# The magneto-optical trap as an overdamped oscillator

A magneto-optical trap (MOT) holds an atom with counter-propagating laser beams in a magnetic field gradient $b$. Near the zero of the field, the mean force on an atom of mass $m$ at position $z$ and velocity $v$ is

$$F=-\alpha v-\kappa z,\qquad \kappa=\alpha\,\frac{\mu' b}{\hbar k}. \tag{1}$$

Here $\alpha$ is the friction coefficient, $\kappa$ the spring constant, $k=2\pi/\lambda$ the wave number of the light and $\mu'$ the magnetic moment that sets the Zeeman shift of the transition. The motion is overdamped when $\alpha^2>4m\kappa$. For $\alpha^2\gg4m\kappa$ a displacement relaxes at the rate $\kappa/\alpha=\mu'b/(\hbar k)$. At temperature $T$ the root-mean-square (rms) size along $z$ is $\sqrt{k_BT/\kappa}$, whatever the strength of the damping.

Route A obtains these results by counting scattered photons and following one trajectory. Route B obtains them from the atom's density matrix and a transport equation for the whole cloud.

## Model and conventions

**Atom.** The ground state $|g\rangle$ has angular momentum $J=0$. The excited level has $J=1$, lies $\hbar\omega_0$ higher, and loses population at the rate $\Gamma$ by spontaneous emission. Its sublevels have projections $M=0,\pm1$ on the fixed $+z$ axis. We write $|+\rangle$ and $|-\rangle$ for $M=\pm1$.

**Field.** The atom moves along the $z$ axis, on which the magnetic field is $B_z=bz$ with $b>0$. Sublevel $M$ shifts in energy by $M\mu'bz$, with $\mu'>0$.

**Light.** Two plane waves have equal intensity and angular frequency $\omega_L$. The one travelling toward $+z$ is circularly polarized so that it drives $|g\rangle\to|+\rangle$. The one travelling toward $-z$ drives $|g\rangle\to|-\rangle$. Neither couples to $M=0$, which stays empty. Each coupling has the matrix element $\hbar\Omega/2$, where $\Omega$ is the Rabi frequency. The detuning is $\delta=\omega_L-\omega_0$, so red detuning means $\delta<0$.

We use the abbreviations

$$s=\frac{2\Omega^2}{\Gamma^2},\qquad \Delta=\frac{2\delta}{\Gamma},\qquad \beta=\frac{\mu'b}{\hbar},\qquad w=kv+\beta z. \tag{2}$$

The saturation parameter $s$ is proportional to the intensity of one beam. The frequency $w$ is the sum of the Doppler shift and the Zeeman shift.

**Motion.** Position and velocity are classical variables. They change slowly on the time scale $1/\Gamma$, so the internal state is taken to be the steady state for the present $z$ and $v$. Atoms do not act on one another.

## Route A: photon counting and a single trajectory

### Step A1: the scattering rate of one beam

For weak light, $s\ll1$, Fermi's golden rule gives the excitation rate. The decaying level has a normalized Lorentzian density in angular frequency, of full width $\Gamma$, so

$$R(\delta)=2\pi\left(\frac{\Omega}{2}\right)^2\frac{\Gamma/2\pi}{\delta^2+\Gamma^2/4}=\frac{\Gamma}{2}\,\frac{s}{1+4\delta^2/\Gamma^2}. \tag{3}$$

For the rates to first order in $s$, the ground state may be taken as fully occupied, and each beam scatters as if the other were absent.

An atom moving toward $+z$ sees the frequency of the $+z$ beam lowered by $kv$. The level which that beam drives is raised by $\beta z$. Its effective detuning is therefore $\delta-w$. Both shifts reverse for the other beam, whose effective detuning is $\delta+w$.

### Step A2: the mean force

Each absorption transfers the momentum $\hbar k$ along the beam. Spontaneous emission is equally likely in opposite directions, so its mean recoil is zero. The mean force is the difference of the two momentum flows. With $x=2w/\Gamma$, putting the two Lorentzians over a common denominator gives

$$F=\hbar k\,[R(\delta-w)-R(\delta+w)]=\frac{4\hbar k\,s\,\Delta\,w}{(1+\Delta^2)^2+2(1-\Delta^2)x^2+x^4}. \tag{4}$$

The terms in $x$ change the denominator by a fraction no larger than $2x^2+x^4$. We drop them under the premise $|w|\ll\Gamma$. Inserting $w=kv+\beta z$ then gives $F=-\alpha v-\kappa z$, with

$$\alpha_A=\frac{-4\hbar k^2s\,\Delta}{(1+\Delta^2)^2},\qquad \kappa=\alpha_A\,\frac{\beta}{k}. \tag{5}$$

This is equation (1), and the subscript marks the route. Both coefficients are positive for red detuning, which we assume from here on. An atom at $z>0$ has its $|-\rangle$ level shifted toward resonance, so it scatters more light from the beam that pushes it back.

### Step A3: the trajectory

Newton's law reads $m\ddot z+\alpha\dot z+\kappa z=0$. The trial solution $z\propto e^{-\gamma t}$ gives $m\gamma^2-\alpha\gamma+\kappa=0$, with roots

$$\gamma_\pm=\frac{\alpha}{2m}\left(1\pm\sqrt{1-\epsilon}\right),\qquad \epsilon=\frac{4m\kappa}{\alpha^2}. \tag{6}$$

For $\epsilon>1$ the roots are complex, and the atom oscillates inside an envelope that decays at the rate $\alpha/2m$. For $\epsilon<1$, that is $\alpha^2>4m\kappa$, both roots are real and positive, and the motion is overdamped. An atom released from rest at $z_0$ then follows

$$z(t)=z_0\,\frac{\gamma_+e^{-\gamma_-t}-\gamma_-e^{-\gamma_+t}}{\gamma_+-\gamma_-}.$$

The first term in the numerator exceeds the second for all $t\ge0$, so the atom approaches the centre without crossing it. At late times the slow root $\gamma_-$ governs the approach. Multiplying its numerator and denominator by $1+\sqrt{1-\epsilon}$ gives

$$\gamma_-=\frac{2\gamma_0}{1+\sqrt{1-\epsilon}}=\gamma_0\left(1+\frac{\epsilon}{4}+\dots\right),\qquad \gamma_0=\frac{\kappa}{\alpha}=\frac{\mu'b}{\hbar k}. \tag{7}$$

The slow rate lies between $\gamma_0$ and $2\gamma_0$ throughout the overdamped range. It tends to $\gamma_0$ as $\epsilon\to0$, while the fast rate tends to $\alpha/m$.

### Step A4: photon noise and the size

We treat the scattering events of the two beams as independent Poisson processes. Each has the rate $R(\delta)$ at the trap centre, and their sum has no term linear in $w$.

One event changes the axial momentum by $\pm\hbar k$ on absorption and by $-\hbar k\cos\theta$ on emission, where $\theta$ is the angle of the emitted photon to the $z$ axis. The dipole pattern of an $M=\pm1$ sublevel gives $u=\cos\theta$ the probability density $\tfrac38(1+u^2)$. Hence

$$\langle\cos^2\theta\rangle=\frac38\int_{-1}^{1}u^2(1+u^2)\,du=\frac25 .$$

The cross term averages to zero, so the mean square kick is $\tfrac75\hbar^2k^2$. The kicks add momentum variance at a rate that we call $2D$. With $2R$ events per unit time,

$$D=\tfrac75\,\hbar^2k^2R(\delta). \tag{8}$$

Newton's law thus acquires a random force $\eta(t)$ of zero mean, with $\langle\eta(t)\eta(t')\rangle=2D\,\delta_{\rm D}(t-t')$, where $\delta_{\rm D}$ is the Dirac function. The displacement at a time $t$ after a unit impulse is

$$G(t)=\frac{e^{-\gamma_-t}-e^{-\gamma_+t}}{m(\gamma_+-\gamma_-)},$$

since this solves the equation of motion with $G(0)=0$ and $\dot G(0)=1/m$. Uncorrelated impulses add in variance. Using $\gamma_++\gamma_-=\alpha/m$ and $\gamma_+\gamma_-=\kappa/m$, the steady state has

$$\langle z^2\rangle=2D\int_0^\infty G^2\,dt=\frac{D}{m^2\gamma_+\gamma_-(\gamma_++\gamma_-)}=\frac{D}{\alpha\kappa},$$

$$\langle v^2\rangle=2D\int_0^\infty \dot G^2\,dt=\frac{D}{m^2(\gamma_++\gamma_-)}=\frac{D}{m\alpha}.$$

The integrals converge for complex roots too, because their real parts are positive, and the case $\epsilon=1$ follows by continuity. Defining the temperature by $k_BT=m\langle v^2\rangle$, we find

$$k_BT=\frac{D}{\alpha},\qquad \sigma_z=\sqrt{\langle z^2\rangle}=\sqrt{\frac{k_BT}{\kappa}}. \tag{9}$$

Equations (3), (5) and (8) also fix the temperature in weak light:

$$k_BT_A=\frac{7}{40}\,\hbar\Gamma\,\frac{1+\Delta^2}{|\Delta|}. \tag{10}$$

The intensity has cancelled. The minimum is $\tfrac{7}{20}\hbar\Gamma$, at $\Delta=-1$.

## Route B: density matrix and transport equation

### Step B1: position and velocity enter through one variable

This route treats both beams together and places no weak-light condition on $s$. In the frame rotating at $\omega_L$, and in the rotating-wave approximation, the internal Hamiltonian is

$$\frac{H}{\hbar}=\sum_\pm(-\delta\pm\beta z)\,|\pm\rangle\langle\pm|+\frac{\Omega}{2}\sum_\pm\left(e^{\pm ikz}|\pm\rangle\langle g|+\text{h.c.}\right), \tag{11}$$

where h.c. is the Hermitian conjugate. Along a path $z(t)$, write the excited-state amplitudes as $a_\pm=e^{\pm ikz(t)}\tilde a_\pm$. This removes the phase factors from the couplings. The time derivative in the Schrödinger equation adds $\pm kv$ to the diagonal, which leaves

$$\frac{\tilde H}{\hbar}=\sum_\pm(-\delta\pm w)\,|\pm\rangle\langle\pm|+\frac{\Omega}{2}\sum_\pm\left(|\pm\rangle\langle g|+\text{h.c.}\right). \tag{12}$$

Let $P$ be the projector on the excited states. With spontaneous emission, the density matrix $\rho$ in this basis obeys the master equation

$$\dot\rho=-\frac{i}{\hbar}[\tilde H,\rho]-\frac{\Gamma}{2}(P\rho+\rho P)+\Gamma\,\mathrm{Tr}(P\rho)\,|g\rangle\langle g|. \tag{13}$$

Position and velocity appear in it through $w$ alone.

### Step B2: the force

By Ehrenfest's theorem the mean force is $-\langle\partial H/\partial z\rangle$. Differentiating (11) and changing to the new basis gives

$$F=-\hbar k\Omega\,(\mathrm{Im}\,\rho_{+g}-\mathrm{Im}\,\rho_{-g})-\hbar\beta\,(\rho_{++}-\rho_{--}).$$

The diagonal elements of (13) are $\dot\rho_{\pm\pm}=-\Omega\,\mathrm{Im}\,\rho_{\pm g}-\Gamma\rho_{\pm\pm}$. They vanish in the steady state, so

$$F=\hbar k\Gamma\left(1-\frac{\beta}{k\Gamma}\right)(\rho_{++}-\rho_{--}). \tag{14}$$

The term $\beta/(k\Gamma)$ is the direct pull of the field gradient on the magnetic moment, relative to the light force.

Exchanging the labels $+$ and $-$ in (12) is the same as reversing $w$. The force is therefore an odd function of $w$, and its linear term is a constant times $kv+\beta z$. Naming that constant $-\alpha/k$ gives $\kappa=\alpha\beta/k$. This proves the ratio in equation (1) at any intensity, before the master equation has been solved. From here on we take $\beta/k\ll\Gamma$ and replace the first bracket in (14) by one.

### Step B3: the friction coefficient

Introduce the combinations $|c\rangle=(|+\rangle+|-\rangle)/\sqrt2$ and $|d\rangle=(|+\rangle-|-\rangle)/\sqrt2$. The light couples $|g\rangle$ to $|c\rangle$ with the Rabi frequency $\Omega_c=\sqrt2\,\Omega$, so that $\Omega_c^2=s\Gamma^2$. It does not couple to $|d\rangle$. The shift $w$ couples $|c\rangle$ to $|d\rangle$, and the population difference in (14) becomes $2\,\mathrm{Re}\,\rho_{dc}$.

At $w=0$ the state $|d\rangle$ is empty, and (13) reduces to

$$\dot\rho_{cc}=-\Gamma\rho_{cc}-\Omega_c\,\mathrm{Im}\,\rho_{cg},\qquad \dot\rho_{cg}=\left(i\delta-\frac\Gamma2\right)\rho_{cg}-\frac{i\Omega_c}{2}(1-2\rho_{cc}).$$

The steady solution is

$$\rho_{cc}=\frac{s}{N},\qquad \rho_{cg}=\frac{\Omega_c}{\Gamma}\,\frac{\Delta-i}{N},\qquad N=1+\Delta^2+2s.$$

For $w\ne0$ the two coherences involving $|d\rangle$ obey

$$\dot\rho_{dg}=\left(i\delta-\frac\Gamma2\right)\rho_{dg}+\frac{i\Omega_c}{2}\rho_{dc}-iw\rho_{cg},$$

$$\dot\rho_{dc}=-\Gamma\rho_{dc}+\frac{i\Omega_c}{2}\rho_{dg}-iw(\rho_{cc}-\rho_{dd}).$$

To first order in $w$, the elements multiplied by $w$ take their values at $w=0$, including $\rho_{dd}=0$. Setting the first derivative to zero gives $\rho_{dg}=i(\Omega_c\rho_{dc}-2w\rho_{cg})/(\Gamma-2i\delta)$. Substituting this in the second equation gives

$$\left[\Gamma(\Gamma-2i\delta)+\frac{\Omega_c^2}{2}\right]\rho_{dc}=w\left[\Omega_c\rho_{cg}-i(\Gamma-2i\delta)\rho_{cc}\right]=-\frac{2i\Gamma sw}{N}.$$

The bracket on the left equals $\Gamma^2(1+s/2-i\Delta)$. Taking the real part of $\rho_{dc}$ and using (14), we obtain $F=-(\alpha_B/k)\,w$ with

$$\alpha_B=\frac{-4\hbar k^2s\,\Delta}{(1+\Delta^2+2s)\left[(1+s/2)^2+\Delta^2\right]}. \tag{15}$$

To first order in $s$ this is equation (5). For $s>0$ each factor in the denominator exceeds $1+\Delta^2$, so saturation makes $\alpha_B$ smaller than $\alpha_A$.

### Step B4: the stationary cloud

Describe the cloud by its density $f(z,v,t)$ in position and velocity. We take the force fluctuations to be small, rapid kicks with a constant momentum diffusion coefficient $D$, which is a parameter on this route. Then $f$ obeys the Fokker–Planck equation

$$\frac{\partial f}{\partial t}=\left[-v\frac{\partial f}{\partial z}+\frac{\kappa z}{m}\frac{\partial f}{\partial v}\right]+\frac{\partial}{\partial v}\left[\frac{\alpha v}{m}f+\frac{D}{m^2}\frac{\partial f}{\partial v}\right]. \tag{16}$$

The first bracket vanishes for any function of the energy $E=\tfrac12mv^2+\tfrac12\kappa z^2$. For such a function $\partial f/\partial v=mv\,df/dE$, so the second bracket vanishes if $df/dE=-(\alpha/D)f$. The stationary distribution is

$$f\propto\exp\left(-\frac{mv^2+\kappa z^2}{2k_BT}\right),\qquad k_BT=\frac{D}{\alpha}. \tag{17}$$

This is a Gaussian in $z$ with variance $k_BT/\kappa$, in agreement with (9). No condition on the damping was needed.

### Step B5: relaxation of the cloud

We look for a combination $v+qz$, with constant $q$, whose cloud average decays as a single exponential $e^{-\gamma t}$. Multiply (16) by $v+qz$ and integrate by parts, with $f$ vanishing at infinity:

$$\frac{d}{dt}\langle v+qz\rangle=-\left(\frac{\alpha}{m}-q\right)\langle v\rangle-\frac{\kappa}{m}\langle z\rangle .$$

The right side equals $-\gamma\langle v+qz\rangle$ if $\gamma=\alpha/m-q$ and $\gamma q=\kappa/m$. Eliminating $q$ gives

$$\gamma\left(\frac{\alpha}{m}-\gamma\right)=\frac{\kappa}{m}. \tag{18}$$

The left side is a parabola in $\gamma$ with the maximum $\alpha^2/4m^2$. Two distinct real decay rates therefore exist precisely when $\alpha^2>4m\kappa$, and they are those of (6). When $\kappa/m$ lies far below the maximum, the smaller root has $\gamma\ll\alpha/m$ and tends to $\kappa/\alpha$.

In this limit the shape of the cloud follows a drift–diffusion equation. Define the density $n=\int f\,dv$ and the flux $j=\int vf\,dv$. Integrating (16) over $v$, with the weights $1$ and $mv$, gives

$$\frac{\partial n}{\partial t}+\frac{\partial j}{\partial z}=0,\qquad m\frac{\partial j}{\partial t}+\frac{\partial}{\partial z}\int mv^2f\,dv=-\alpha j-\kappa zn .$$

For changes slow compared with $\alpha/m$, we drop $m\,\partial j/\partial t$ against $\alpha j$. We also take the velocities to be locally thermal, so that the integral is $nk_BT$. Then

$$j=-\frac{\kappa z}{\alpha}\,n-\frac{k_BT}{\alpha}\,\frac{\partial n}{\partial z}. \tag{19}$$

The mobility, meaning drift velocity per unit force, is $1/\alpha$. The spatial diffusion coefficient is $k_BT/\alpha$, which is the Einstein relation. The continuity equation becomes

$$\frac{\partial n}{\partial t}=\gamma_0\,\frac{\partial}{\partial z}\left(zn+\sigma_z^2\frac{\partial n}{\partial z}\right).$$

With $y=z/(\sqrt2\,\sigma_z)$, the trial form $n=h(y)\,e^{-y^2}e^{-\gamma t}$ turns this into Hermite's equation, $h''-2yh'+2(\gamma/\gamma_0)h=0$. Its polynomial solutions of degree $\ell=0,1,2,\dots$ have $\gamma=\ell\gamma_0$. The mode $\ell=0$ is the stationary cloud. The mode $\ell=1$ is a displacement and decays at $\kappa/\alpha$. The mode $\ell=2$ is a change of variance and decays at $2\kappa/\alpha$.

## What each route assumes

Both routes use these premises:

- The transition is a closed $J=0\to J=1$ system, driven near resonance by two equal plane waves.
- The motion is along one axis and is classical. The change of Doppler shift in one recoil is small against the linewidth: $\hbar k^2/m\ll\Gamma$.
- The internal state follows the motion: $\alpha/m\ll\Gamma$ and $\gamma_0\ll\Gamma$.
- The force is linearized, with $|kv+\beta z|\ll\Gamma$, and the detuning is red.
- Atoms are independent. There are no collisions and no reabsorption of scattered light.

They differ as follows.

| Item | Route A | Route B |
|---|---|---|
| Intensity | First order in $s$ | No weak-light condition |
| The two beams | Scatter independently | Share one ground state, with coherence between sublevels |
| Direct magnetic force | Left out | Derived, with relative size $\gamma_0/\Gamma$, then dropped |
| Fluctuations | Poisson events with dipole emission | Small, rapid kicks with constant $D$ |
| Temperature | Calculated, equation (10) | Set by the parameter $D$ |
| Description of motion | One trajectory and its variances | Full distribution; equation (19) also needs $\epsilon\ll1$ |

The limiting rate $\gamma_0$ contains neither the intensity, the detuning nor the mass. With inertia dropped, the equation of motion is $F=0$, or $kv+\beta z=0$. The atom then drifts at the velocity whose Doppler shift cancels its Zeeman shift.

Intensity, detuning and mass decide whether that limit is reached, because $\epsilon=4m\gamma_0/\alpha$. Since (5) and (15) do not contain $b$, the overdamping condition is an upper bound on the gradient:

$$b<b_c=\frac{\alpha\hbar k}{4m\mu'} . \tag{20}$$

## Worked example: a model of a rubidium-87 vapour-cell trap

The given quantities are the mass of rubidium-87, taken as 87 amu, and the axial gradient $b$ = 0.1 T/m (10 G/cm). The vapour serves as the source of atoms and is otherwise left out.

We assume the $J=0\to J=1$ scheme, a wavelength of 780 nm, a linewidth $\Gamma/2\pi$ of 6 MHz, a moment $\mu'$ of 1 Bohr magneton and a detuning $\Delta$ = −1. The results belong to this model atom and are not measured properties of rubidium.

Equation (7) gives $\gamma_0$ = 1090 s⁻¹, or $1/\gamma_0$ = 0.916 ms. The table lists four assumed intensities. Its last three columns use $\alpha_B$.

| $s$ | $\alpha_A/\hbar k^2$ | $\alpha_B/\hbar k^2$ | $\epsilon$ | $\mathrm{Re}\,\gamma_-/\gamma_0$ | Motion |
|---|---|---|---|---|---|
| 0.02 | 0.0200 | 0.0194 | 4.75 | 0.421 | underdamped |
| 0.2 | 0.200 | 0.151 | 0.611 | 1.23 | overdamped |
| 0.5 | 0.500 | 0.260 | 0.354 | 1.11 | overdamped |
| 5 | 5 | 0.126 | 0.733 | 1.32 | overdamped |

In the first row the weak-light coefficient exceeds $\alpha_B$ by 3.0 percent, and the friction is too weak for overdamping. In the last row saturation has reduced the friction below that of the third row, although the intensity is higher.

Take the third row as the operating point. There $\alpha$ = 1.78 × 10⁻²¹ kg/s and $\kappa$ = 1.94 × 10⁻¹⁸ N/m. The two decay times are $1/\gamma_+$ = 0.0900 ms and $1/\gamma_-$ = 0.826 ms. The slow rate exceeds $\kappa/\alpha$ by 11 percent. By (20), the motion stays overdamped up to a gradient of 0.282 T/m.

The fast and slow decay rates merge at $b_c$, where both equal $2\gamma_0$, and in the underdamped range beyond it their common real part stays at $\alpha/2m$ = 6160 s⁻¹. The plot shows $\mathrm{Re}\,\gamma_\pm$ from (6) against the gradient for the model atom, with $\alpha=\alpha_B$ at fixed $s$ = 0.5 and $\Delta$ = −1. Well below $b_c$ the slow rate follows $\gamma_0=\kappa/\alpha$, which is proportional to $b$, while the fast rate approaches $\alpha/m$.

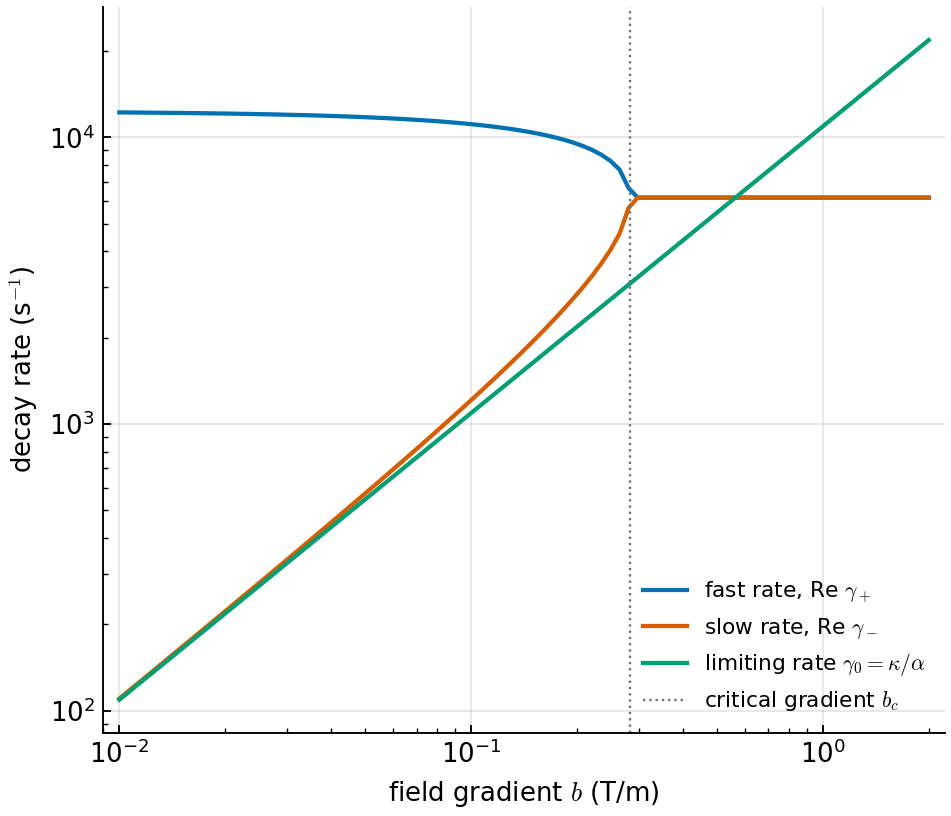

Equation (10) gives 0.101 mK in the weak-light limit. The operating point is treated by Route B, where the temperature is a parameter, and we assume $T$ = 0.15 mK. The rms size is then

$\sigma_z$ = 32.6 µm,

and the rms velocity is 0.120 m/s. At fixed temperature and light settings, the size scales as $b^{-1/2}$ and $\gamma_0$ scales as $b$. A uniform axial field $B_0$ moves the field zero, and hence the cloud, to $z=-B_0/b$. An assumed stray field of 0.01 mT displaces it by 100 µm.

The small parameters in the premises have these values at the operating point:

| Premise | Parameter | Value |
|---|---|---|
| Classical motion | $\hbar k^2/(m\Gamma)$ | 0.0013 |
| Internal state follows the velocity | $\alpha/(m\Gamma)$ | 3.3 × 10⁻⁴ |
| Slow drift, weak magnetic force | $\gamma_0/\Gamma$ | 2.9 × 10⁻⁵ |
| Small kicks | $\hbar k/\sqrt{mk_BT}$ | 0.049 |
| Linear force | $w_{\rm rms}/\Gamma$ | 0.027 |

Here $w_{\rm rms}^2=k^2\langle v^2\rangle+\beta^2\sigma_z^2$, because $z$ and $v$ are uncorrelated in (17). Solving (13) for its steady state at $w=w_{\rm rms}$, without expanding in $w$, gives a force that differs from the linear law (1) by 0.0048 percent.